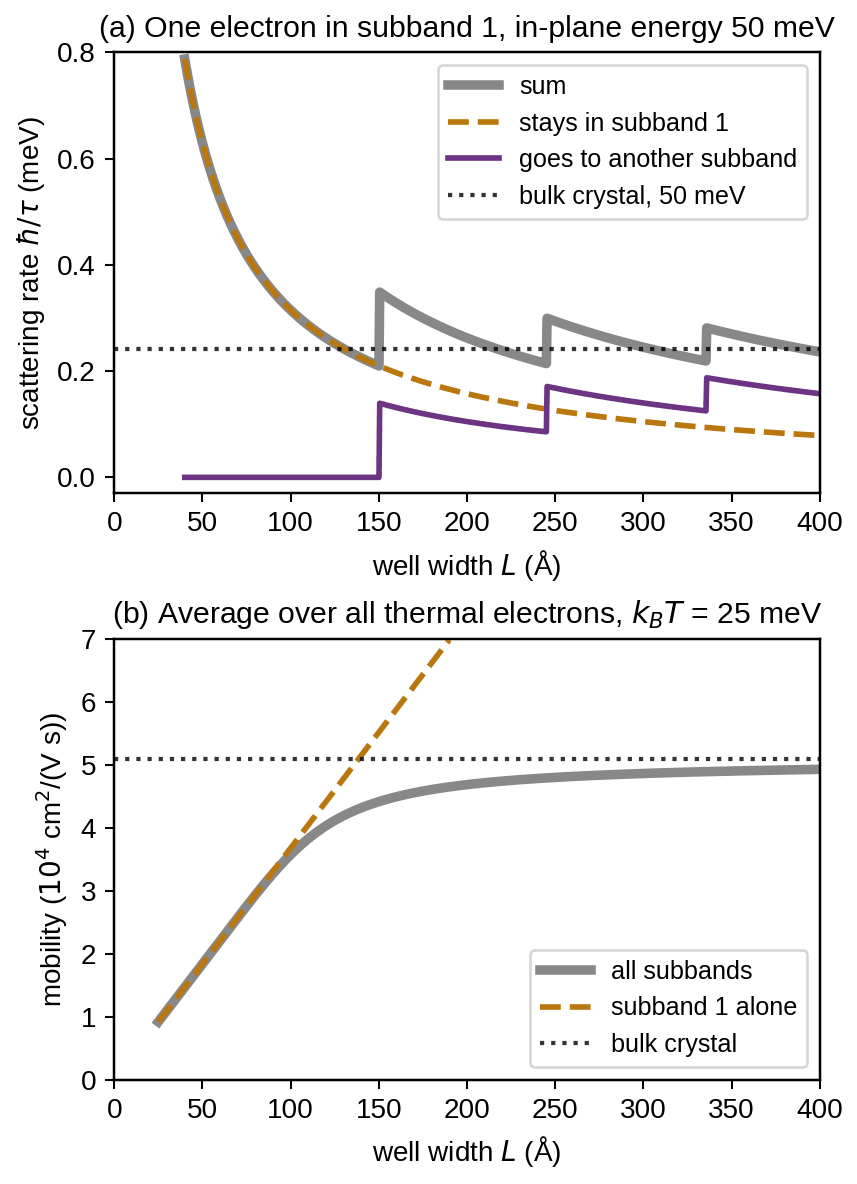

You're asking how much mobility you gain by doubling this model well from 100 Å to 200 Å, and whether it's worth going wider still. You can settle both from the figure, one curve at a time. The model has infinitely high walls, and acoustic phonons are the only scatterers.

**1. Orange, panel (a): the gain.** An electron that stays in subband 1 scatters at a rate proportional to $1/L$. If that were all, doubling the width would double the mobility.

**2. Purple: the price.** Find the width $L_1$ where this curve first leaves zero. The collisions are treated as elastic, so the electron must pay for the climb to subband 2 out of its 50 meV of in-plane energy. At $L_1$ the gap is therefore exactly 50 meV. Gaps in such a well scale as $1/L^2$, which gives you the gap at any width:

$$\Delta(L) = 50\ \text{meV}\times\left(\frac{L_1}{L}\right)^2$$

With your reading of $L_1$, you should get about 110 meV at 100 Å and 28 meV at 200 Å.

**3. Grey, panel (a): the balance.** Each jump is a new subband coming within reach. Widening weakens every route as $1/L$ but adds routes, so the sum saws up and down around the dotted bulk line instead of falling towards zero.

**4. Panel (b): the answer.** Thermal electrons have a spread of energies, so their jumps come at different widths and the average is smooth. Compare your two gaps with $k_BT = 25$ meV. At 100 Å the gap is more than four times that, so few electrons can reach subband 2, and grey still lies close to the orange line. At 200 Å the two energies are nearly equal, and the curves have parted.

Now read grey at both widths and divide. I get a factor of about 1.3, not 2. Try the same for 50 → 100 Å and 200 → 400 Å: the first doubling nearly doubles the mobility, the second adds only about 5%.

So in this model, going to 200 Å gains you about 30%. Beyond that there's little left to win: the dotted bulk line is less than 10% higher.